# Capacitive coil voltage across the window sheath

## Problem

A flat coil conductor lies against the outer face of a crystalline quartz window of thickness 15 mm. The inner face borders the sheath of a low-density CF$_4$ plasma. At one place on the coil the rf voltage amplitude relative to the plasma is 3 kV.

(a) Show that a sheath of width $s=KV_s^{3/4}$ behind a window of thickness $d$ and relative permittivity $\varepsilon_r$ obeys

$$V=V_s+\frac{d\,V_s^{1/4}}{\varepsilon_r K}.$$

(b) Find how $V_s$ depends on $V$ at small and at large $V$.

(c) Evaluate $V_s$ and $s$ for the stated window and voltage.

Parts (a) and (b) are solved twice, by different methods.

## Conventions and the sheath law

$V$, $V_s$ and $V_d$ are positive amplitudes of the rf voltages across the whole stack, the sheath and the window. The geometry is planar, and the coordinate $z$ runs along the window normal. The normal electric field derives from a scalar potential. The plasma is an equipotential at the rf frequency and serves as the zero of rf potential.

For the rf field, the sheath is replaced by a vacuum gap of fixed width $s$. Conduction current through the sheath is left out, so the inner window face carries no free rf charge. Both layers are free of loss. Their voltages are then in phase, and the amplitudes add: $V=V_s+V_d$.

The width is set by ions that respond to the mean sheath voltage. Let the total sheath voltage be $V_s(1+\cos\omega t)$. It falls to zero once per cycle, and its mean is $V_s$. Ions of mass $M$ and charge $e$ enter at rest, cross without collisions and carry the current density $J_i$. The electron charge in the sheath is omitted from the mean space charge.

With $\Phi(x)$ the mean potential drop at distance $x$ from the plasma edge, the ion speed is $\sqrt{2e\Phi/M}$, and Poisson's equation reads

$$\varepsilon_0\frac{d^2\Phi}{dx^2}=\frac{J_i}{\sqrt{2e\Phi/M}},\qquad \Phi(0)=\Phi'(0)=0.$$

The profile $\Phi=V_s(x/s)^{4/3}$ meets both edge conditions. Its second derivative is $\tfrac49V_s\,s^{-4/3}x^{-2/3}$, and the right-hand side has the same dependence on $x$. Equating the coefficients gives Child's law,

$$J_i=\frac{4\varepsilon_0}{9}\sqrt{\frac{2e}{M}}\,\frac{V_s^{3/2}}{s^2}.$$

Solving for the width,

$$s=KV_s^{3/4},\qquad K=\left[\frac{4\varepsilon_0}{9J_i}\sqrt{\frac{2e}{M}}\right]^{1/2}.$$

$J_i$ is held fixed when $V$ changes, so $K$ is a constant.

## First derivation: continuity of the displacement

### The voltage equation

The rf field in the gap is uniform because the gap holds no rf space charge. Its amplitude is

$$E_s=\frac{V_s}{s}.$$

The inner window face carries no free rf charge. Gauss's law applied to a thin box around this face therefore makes the normal displacement continuous:

$$\varepsilon_0E_s=\varepsilon_0\varepsilon_rE_d.$$

The window field is also uniform, so the voltage across the window is

$$V_d=E_d\,d=\frac{d}{\varepsilon_r}\frac{V_s}{s}.$$

Now insert the sheath law:

$$V_d=\frac{d}{\varepsilon_r}\frac{V_s}{KV_s^{3/4}}=\frac{d\,V_s^{1/4}}{\varepsilon_rK}.$$

Adding $V_s$ gives the equation of part (a). Its right-hand side is continuous and rises strictly from zero to infinity with $V_s$. Each $V>0$ therefore has one positive solution $V_s$.

### The two limits by bounds

Define the voltage scale

$$V_\times=\left(\frac{d}{\varepsilon_rK}\right)^{4/3}$$

and the ratios $v=V/V_\times$ and $w=V_s/V_\times$. Since $d/(\varepsilon_rK)=V_\times^{3/4}$, division of the voltage equation by $V_\times$ leaves

$$v=w+w^{1/4}.$$

**Small voltage.** Both terms on the right are positive, so $w^{1/4}<v$ and $w<v^4$. Hence $w^{1/4}=v-w>v-v^4$. For $v<1$ the last expression is positive, and raising it to the fourth power gives

$$v^4(1-v^3)^4<w<v^4.$$

Division by $v^4$ shows that $w/v^4\to1$ as $v\to0$. In the original quantities,

$$V_s\simeq\frac{V^4}{V_\times^3}=\left(\frac{\varepsilon_rKV}{d}\right)^4.$$

**Large voltage.** The equation also gives $w<v$, and therefore $w=v-w^{1/4}>v-v^{1/4}$. Thus

$$1-v^{-3/4}<\frac{w}{v}<1.$$

The ratio $V_s/V$ tends to 1 as $V\to\infty$. The difference does not tend to zero: $V-V_s=V_\times w^{1/4}$ grows without bound, in proportion to $V^{1/4}$ at leading order. The approach of $V_s$ to $V$ is therefore an approach in ratio.

## Second derivation: minimum of the field energy

### The voltage equation

Consider the instant of peak rf voltage. The potential is $V$ at the outer window face and zero at the plasma edge. Let $U$ be a trial potential of the inner window face. The width $s$ is held fixed during the variation, because the ions set it through the mean voltage and not through the instantaneous rf field.

Dirichlet's principle applies to a charge-free region with prescribed boundary potentials. Among continuous trial potentials, the actual one minimises

$$\mathcal W=\frac12\int\varepsilon_0\varepsilon(z)\left(\frac{d\varphi}{dz}\right)^2dz,$$

the field energy per unit area, where $\varepsilon=1$ in the gap and $\varepsilon=\varepsilon_r$ in the window.

First minimise within each layer. For a layer of thickness $L$ with potential difference $\Delta$, the Cauchy–Schwarz inequality gives

$$\Delta^2=\left(\int_0^L\frac{d\varphi}{dz}\,dz\right)^2\le L\int_0^L\left(\frac{d\varphi}{dz}\right)^2dz.$$

Equality holds for a linear profile. The least energy for a given $U$ is therefore

$$\mathcal W(U)=\frac{\varepsilon_0U^2}{2s}+\frac{\varepsilon_0\varepsilon_r(V-U)^2}{2d}.$$

Next minimise over $U$:

$$\frac{d\mathcal W}{dU}=\frac{\varepsilon_0U}{s}-\frac{\varepsilon_0\varepsilon_r(V-U)}{d}=0.$$

The second derivative, $\varepsilon_0/s+\varepsilon_0\varepsilon_r/d$, is positive, so the stationary point is the minimum. Its position is the sheath voltage,

$$V_s=V\frac{s}{s+d/\varepsilon_r}.$$

Solved for $V$, this reads $V=V_s+dV_s/(\varepsilon_rs)$. The sheath law $s=KV_s^{3/4}$ now turns it into

$$V=V_s+\frac{d\,V_s^{1/4}}{\varepsilon_rK}.$$

The order of the steps matters. If $s=KU^{3/4}$ were inserted before the variation, the sheath energy would become $\varepsilon_0U^{5/4}/(2K)$, with derivative $\tfrac58\varepsilon_0U^{1/4}/K$. The window term would then carry a false factor $\tfrac58$. That variation would move the ion-set boundary together with the trial potential, contrary to the premise of fixed $s$.

### The two limits with the width as parameter

The sheath law gives $V_s=(s/K)^{4/3}$. Together with the energy minimum, this expresses the applied voltage through the width:

$$V=K^{-4/3}s^{1/3}\left(s+\frac d{\varepsilon_r}\right).$$

The right-hand side rises strictly from zero to infinity with $s$. Small $V$ thus means small $s$, and large $V$ means large $s$. Eliminating the factor $s^{1/3}$ between the expressions for $V$ and $V_s$ gives

$$V_s=\left[\frac{KV}{s+d/\varepsilon_r}\right]^4.$$

As $s\to0$, the bracket divided by $V$ tends to $\varepsilon_rK/d$, which reproduces the fourth-power law with its prefactor. As $s\to\infty$, the divider formula gives

$$\frac{V_s}{V}=\frac{s}{s+d/\varepsilon_r}\to1.$$

The parameter form also supplies the slope between the limits. Let $q=\varepsilon_rs/d$. Differentiation of the logarithms gives

$$\frac{d\ln V_s}{ds}=\frac4{3s},\qquad \frac{d\ln V}{ds}=\frac{1+4q}{3s(1+q)}.$$

The local exponent is their quotient,

$$n=\frac{d\ln V_s}{d\ln V}=\frac{4(1+q)}{1+4q}.$$

It falls continuously from 4 at $q\to0$ to 1 at $q\to\infty$.

## Numerical answer

The $c$ axis of the quartz is taken normal to the window, and the window temperature is 300 K. The compiled static dielectric constant parallel to $c$ is $\varepsilon_r$ = 4.6368 (Crystal data cards). The model uses this value at the rf frequency.

The plasma model has one ion species, CF$_3^+$, with mass 69 amu and an assumed ion current density of 0.3 mA/cm². These inputs give

- $K$ = 0.0468 mm V$^{-3/4}$,
- $d/\varepsilon_r$ = 3.23 mm,
- $V_\times$ = 283 V.

For the solution, set $y=(V_s/V_\times)^{1/4}$. The voltage equation becomes

$$y^4+y=\frac V{V_\times}.$$

Its positive root gives $V_s=V_\times y^4$, $V_d=V_\times y$ and $s=(d/\varepsilon_r)y^3$. At 3 kV the root is $y$ = 1.73. The answer to part (c) is

- **sheath voltage amplitude: 2510 V**,
- **sheath width: 16.6 mm**.

The window takes the remaining 489 V. As a check, the displacement amplitude is 1.34 × 10⁻⁶ C/m² from the sheath side and 1.34 × 10⁻⁶ C/m² from the window side.

The same model at two lower local coil voltages gives the following comparison.

| $V$ (kV) | $V_s$ (V) | $V_s/V$ | $V-V_s$ (V) | $s$ (mm) | $n$ |
|---|---|---|---|---|---|
| 0.3 | 88.3 | 0.294 | 212 | 1.35 | 2.12 |
| 1 | 651 | 0.651 | 349 | 6.04 | 1.35 |
| 3 | 2510 | 0.837 | 489 | 16.6 | 1.14 |

The two layers share the voltage equally at $w=1$, which means $V=2V_\times$, or 567 V here. The first row lies below this voltage and the other two lie above it. Down the table, both the sheath's share and the voltage left across the window increase.

The sheath voltage amplitude $V_s$ is plotted against $V$ on logarithmic axes, together with its two limiting laws, for the window of 15 mm thickness, CF$_3^+$ ions and a fixed ion current density of 0.3 mA/cm². The limiting laws cross at $V=V_\times$, and the full solution stays below both, bending gradually from the fourth-power law towards $V_s=V$.

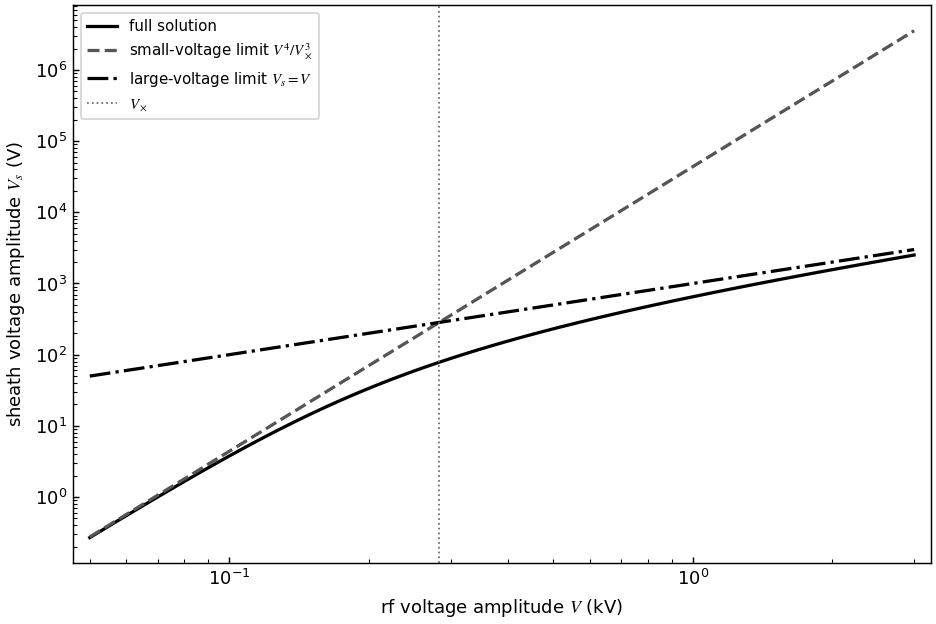

The assumed ion current enters through $K\propto J_i^{-1/2}$. At fixed $V$, differentiation of the voltage equation gives

$$\frac{d\ln V_s}{d\ln K}=\frac4{1+4q},\qquad \frac{d\ln V_s}{d\ln J_i}=-\frac2{1+4q}.$$

A larger ion current therefore lowers the sheath voltage. At 3 kV the second derivative listed here has the value −0.0928.

## What each route assumes

**Both routes** use the planar stack, the equipotential plasma, loss-free layers and a vacuum gap of fixed width for the rf field. Both omit conduction current through the sheath. Both close the problem with $s=KV_s^{3/4}$ at constant $K$. In the model above, this law rests on collisionless ions that enter at rest, a fixed ion current, omitted electron charge and a mean sheath voltage equal to $V_s$.

**The first route** takes Gauss's law at the inner window face as its electrical premise. The absence of free rf charge there makes the displacement continuous. The limits then follow from inequalities for the scaled equation, without a solution for $V_s$.

**The second route** takes Dirichlet's principle as its electrical premise. It needs fixed potentials at the two outer boundaries, no free rf charge between them, positive permittivities and a width held fixed during the variation. Displacement continuity is not put in: it emerges as the condition for the energy minimum. The limits then follow from the width as parameter.